## Gold pads after gap closure: how much pressure the walls allow

**Lecturer:** Fix the system first. Two gold pads in silicon nitride face each other in a hybrid bond, and the anneal runs at 200 °C. You want to replace the nitride by a polymer and keep the pads and the anneal. These are the premises for both versions:

- The pads meet at an assumed temperature $T_c$ of 150 °C. At that moment they fill their holes and carry no vertical stress.
- One round pad stack of radius $a$ sits in a wide, isotropic, elastic dielectric. Rigid flat plates above and below let pad and dielectric slide sideways.
- The pads stay elastic. They are cubic crystals with a cube axis vertical.
- Stiffnesses and expansion coefficients are constant between $T_c$ and $T$.

Tensile stress and extension are positive. The contact pressure is $p=-\sigma_z$. All lateral stresses below are additions since contact.

**Student:** And the data?

**Lecturer:** For gold, the compiled room-temperature values of Blaschke are $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa. Kaye and Laby list $\alpha_m=$ 14.2 ppm/K at 293 K. The dielectrics are models. Both get an assumed expansion coefficient $\alpha_d=$ 3 ppm/K, so that stiffness alone separates them. Their assumed shear moduli $G$ are 100 GPa for the nitride and 1 GPa for the polymer.

### Wrong attempt: rigid walls assumed for the polymer

**Lecturer:** Read me your solution for the polymer. It is wrong, and we'll label it so before the first line.

**Student:** Under protest. Here it is:

1. Since contact, gold has wanted to outgrow the dielectric by the strain $\delta=(\alpha_m-\alpha_d)(T-T_c)$.
2. The plates follow the dielectric, so the vertical elastic strain of the pad is $\varepsilon_z=-\delta$.
3. The walls follow the dielectric too, so $\varepsilon_x=\varepsilon_y=-\delta$, in polymer as in nitride.
4. Equal strains give equal stresses, and

$$p=(C_{11}+2C_{12})\,\delta=\frac{E(\alpha_m-\alpha_d)(T-T_c)}{1-2\nu}.$$

With $\delta=$ 5.60 × 10⁻⁴ this makes 290 MPa. **(Wrong for the polymer.)**

**Lecturer:** What are $E$ and $\nu$ in a cubic crystal?

**Student:** Young's modulus and Poisson's ratio for a pull along the cube axis:

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},\qquad \nu=\frac{C_{12}}{C_{11}+C_{12}}.$$

They give $1-2\nu=(C_{11}-C_{12})/(C_{11}+C_{12})$, so $E/(1-2\nu)=C_{11}+2C_{12}$. The two forms in line 4 agree.

**Lecturer:** They do. For walls that expand thermally but don't yield to stress, line 4 is correct.

### The symptom

**Student:** Then why should the polymer change anything? Its expansion coefficient is the same.

**Lecturer:** Your pad presses on the wall with the same 290 MPa. Let's see how far the wall moves under a pressure $q$. Try the radial displacement $u=A/r$ in the dielectric, on top of its free thermal expansion. The strains are

$$\varepsilon_r=\frac{du}{dr}=-\frac{A}{r^2},\qquad \varepsilon_\theta=\frac{u}{r}=\frac{A}{r^2}.$$

Their sum is zero, so Hooke's law leaves $\sigma_r=-2GA/r^2$ and $\sigma_\theta=+2GA/r^2$. These satisfy radial equilibrium,

$$\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\theta}{r}=\frac{4GA}{r^3}-\frac{4GA}{r^3}=0,$$

and they vanish far away. At the wall $\sigma_r=-q$, hence $A=qa^2/(2G)$. The hole widens by the strain

$$w=\frac{u(a)}{a}=\frac{q}{2G}.$$

**Student:** So I put in my own pressure, $q=(C_{11}+2C_{12})\delta$.

**Lecturer:** Then $w/\delta=(C_{11}+2C_{12})/(2G)$, which is 259 for the polymer. Your solution needs a wall that stays put. The pressure it predicts would move that wall by 259 times the strain that the wall is supposed to block. That contradiction is the symptom.

**Student:** I object. Take a polymer that hardly changes its volume. It can't be compressed, so it must confine the pad.

**Lecturer:** Look at the strains again. Since $\varepsilon_r+\varepsilon_\theta=0$, and no vertical strain is added, the dielectric makes room without any change of volume. Its bulk modulus drops out, and $G$ alone resists. In a wide layer, resistance to compression doesn't hold the wall.

### The faulty line

**Student:** Then line 3 is the culprit. But line 2 uses the dielectric as well. Why does that one survive?

**Lecturer:** Because the pad is alone in a wide layer. Let the layer end at radius $b$. The vertical force $\pi a^2p$ of the pad on the plates is balanced by a mean tension $p\,a^2/(b^2-a^2)$ in the dielectric. This tends to zero as $b$ grows, and the plates then follow the free thermal expansion of the dielectric. The wall has no such help, since $w=q/(2G)$ doesn't depend on $b$ in that limit.

**Student:** So line 2 stays, and line 3 becomes $\varepsilon_x=\varepsilon_y=w-\delta$.

### The mended derivation

**Lecturer:** Right. Now write Hooke's law for the pad, first sideways.

**Student:** The lateral stress is $\sigma_x=(C_{11}+C_{12})\varepsilon_x+C_{12}\varepsilon_z$, and it equals $-q$. With $q=2Gw$ I get

$$2Gw=(C_{11}+C_{12})(\delta-w)+C_{12}\,\delta .$$

Collecting $w$ gives

$$w=\frac{C_{11}+2C_{12}}{2G+C_{11}+C_{12}}\;\delta .$$

**Lecturer:** And vertically?

**Student:** The vertical stress is $\sigma_z=C_{11}\varepsilon_z+2C_{12}\varepsilon_x$, so

$$p=C_{11}\,\delta+2C_{12}(\delta-w)=(C_{11}+2C_{12})\,\delta-2C_{12}\,w .$$

Inserting $w$,

$$\boxed{\,p=(C_{11}+2C_{12})\,\delta\;\frac{2G+C_{11}-C_{12}}{2G+C_{11}+C_{12}}\,}$$

Still, the plates block the vertical growth as firmly as before. Why should $p$ care about the sides?

**Lecturer:** The term $-2C_{12}w$ answers that. Gold that may widen needs less vertical pressure to be kept short. Check the two ends of the formula.

**Student:** For $G\to\infty$ the fraction becomes 1 and my old line 4 returns. For $G\to0$ the pressure becomes

$$p=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}\,\delta=E\,\delta ,$$

which is a free-standing column between two plates. So the walls can raise the pressure from $E\delta$ to $E\delta/(1-2\nu)$, and $G$ decides where in that interval I land.

**Lecturer:** Is the added stress still equal in all directions?

**Student:** I subtract $q=2Gw$ from $p$:

$$p-q=(C_{11}+2C_{12})\,\delta\;\frac{C_{11}-C_{12}}{2G+C_{11}+C_{12}} .$$

For gold $C_{11}>C_{12}$, so with $\delta>0$ the vertical pressure exceeds the lateral one at any finite $G$. Equality returns in the limit of rigid walls.

### The size of the error

**Lecturer:** Now the numbers for the anneal at 200 °C.

| Wall | $G$ (GPa) | $w/\delta$ | $q$ (MPa) | $p$ (MPa) | rigid value$/p$ |
|---|---|---|---|---|---|
| Model nitride | 100 | 0.933 | 105 | 120 | 2.42 |
| Model polymer | 1 | 1.45 | 1.62 | 25.6 | 11.4 |
| No lateral support | 0 | 1.46 | 0 | 24.1 | 12.1 |

**Student:** In the polymer I claimed 290 MPa, and the model gives 25.6 MPa. I was too high by 265 MPa, a factor of 11.4.

**Lecturer:** The third column shows what the pad does. In the polymer $w>\delta$, so the lateral elastic strain $w-\delta$ is positive and the pad bulges. In the nitride $w<\delta$, and the pad is squeezed sideways as well.

**Student:** At least the original design is safe. Nitride is stiff, so there I keep the rigid value.

**Lecturer:** Read the first row. With the assumed nitride the rigid value is 290 MPa against 120 MPa. That is too high by 170 MPa, a factor of 2.42.

**Student:** For a wall of 100 GPa? What would count as rigid, then?

**Lecturer:** Divide the rigid value by the boxed result:

$$\frac{p_{\text{rigid}}}{p}=1+\frac{2C_{12}}{2G+C_{11}-C_{12}} .$$

The wall has to be stiff compared with $C_{12}$ of the pad. If you accept an excess of 10 percent, solve for $G$.

**Student:** I call the accepted excess $\eta$ and find $G=C_{12}/\eta-(C_{11}-C_{12})/2$. For gold that is 1620 GPa, which is 16.2 times the modulus of our model nitride.

**Lecturer:** So the nitride design needs the boxed formula too.

How stiff must a wall be before the rigid value becomes a good approximation? The plot shows the contact pressure $p$ of the gold pad against the shear modulus $G$ of the wall, with $\delta=$ 5.60 × 10⁻⁴ held fixed. The polymer lies on the flat part at low $G$, while the nitride lies on the rise, still less than halfway up to the rigid value.

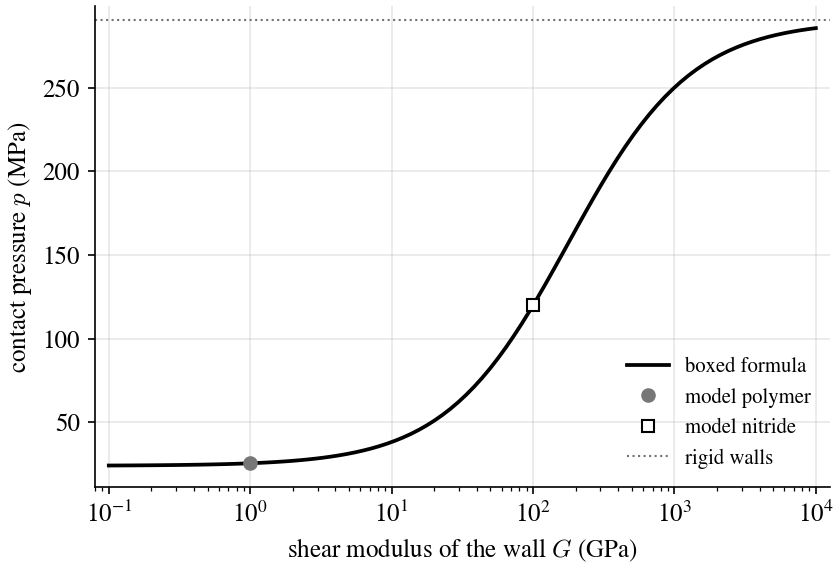

**Student:** One last objection. Suppose my polymer expands more than gold. Does the formula then hand me a negative pressure?

**Lecturer:** The fraction in the box is positive for gold, so the change of $p$ has the sign of $\delta$. With $\alpha_d>\alpha_m$ heating beyond $T_c$ makes $\delta$ negative. Pads that merely touch can't carry the tension this would require, so no contact pressure builds up. Check the sign of $\alpha_m-\alpha_d$ first, then put the shear modulus of the wall into the boxed formula.